# Which method is fastest at which order?

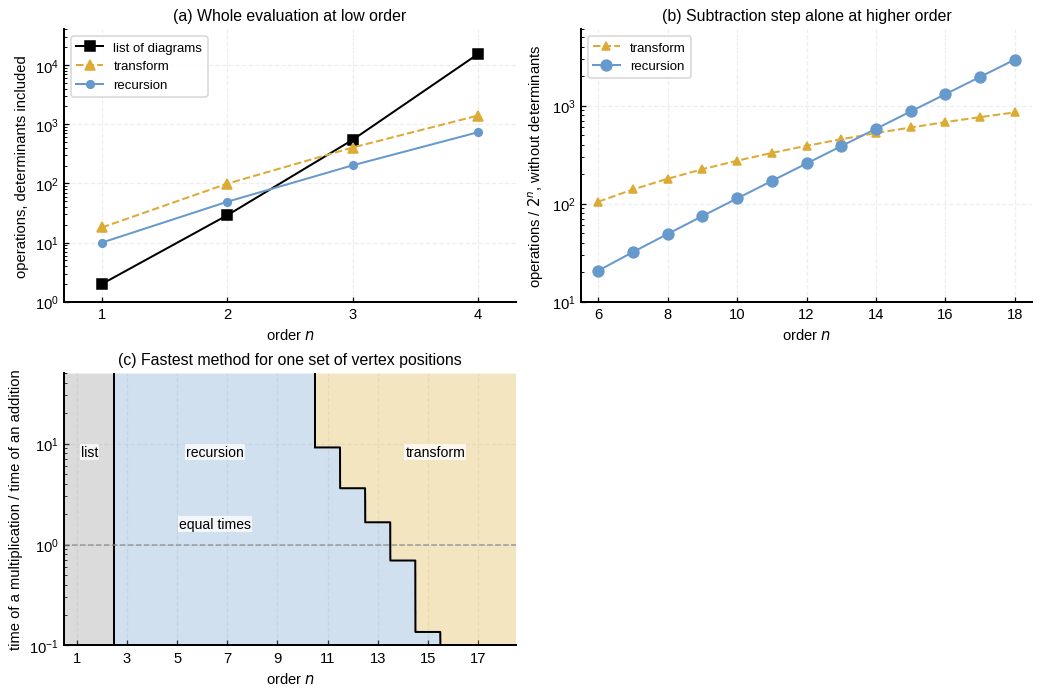

The job: electrons on a lattice repel each other, and I want the order-$n$ term of a series in the repulsion. For one choice of places and times of the $n$ interactions, that means summing all connected diagrams. There are three ways to do it:

- **List:** write out every connected diagram and add them up.
- **Recursion:** get the sum of all diagrams from determinants, then subtract the disconnected ones, subset by subset.
- **Transform:** use the same determinants, but do the subtraction through sums over subsets and a power-series division.

The list owns the grey strip in (c). The black line in (a) shows why it goes no further: the number of connected diagrams runs 6, 78, 1704 for $n=2,3,4$.

What caught my eye is the staircase in (c). The slower a multiplication is compared with an addition, the earlier the transform takes over. Why should that ratio matter, if both methods do the same job?

My guess is that they use different mixes of arithmetic. Each recursion step is one multiplication and one subtraction, so half its operations are multiplications. In the transform only one in five is. The rest are additions and subtractions, which I'll count as equally fast.

Test at $n=12$. From (b), in units of $2^n$ operations, I read about 260 for the recursion and 390 for the transform. Splitting them:

| | multiplications | additions |
|---|---|---|
| recursion | 130 | 130 |
| transform | 78 | 312 |

If a multiplication takes $w$ times as long as an addition, the two methods tie when

$$130w+130=78w+312,\qquad w=\frac{182}{52}=3.5 .$$

Now find the black step above $n=12$ in (c). Its height agrees, as closely as I can read the axis. The determinants don't spoil the test: both methods need the same ones, so they cancel from the tie.

Does the staircase go on for ever in both directions? Same split, two more orders:

- **$n=9$:** about 75 against 225. The recursion needs 37 or 38 multiplications against 45, and far fewer additions too. It wins on both counts, so no value of $w$ can help the transform.
- **$n=16$:** about 1300 against 680. Now the transform wins on both counts, 136 multiplications against 650 and 544 additions against 650. Even free multiplications wouldn't save the recursion.

So the machine has a say only in between, where one method saves multiplications and the other saves additions. Outside that window the order alone decides.

For my own runs: list for the first two orders, recursion through the middle, transform at the far end. One thing to check before trusting the last switch: these are operation counts, and they say nothing about which method keeps rounding errors smaller.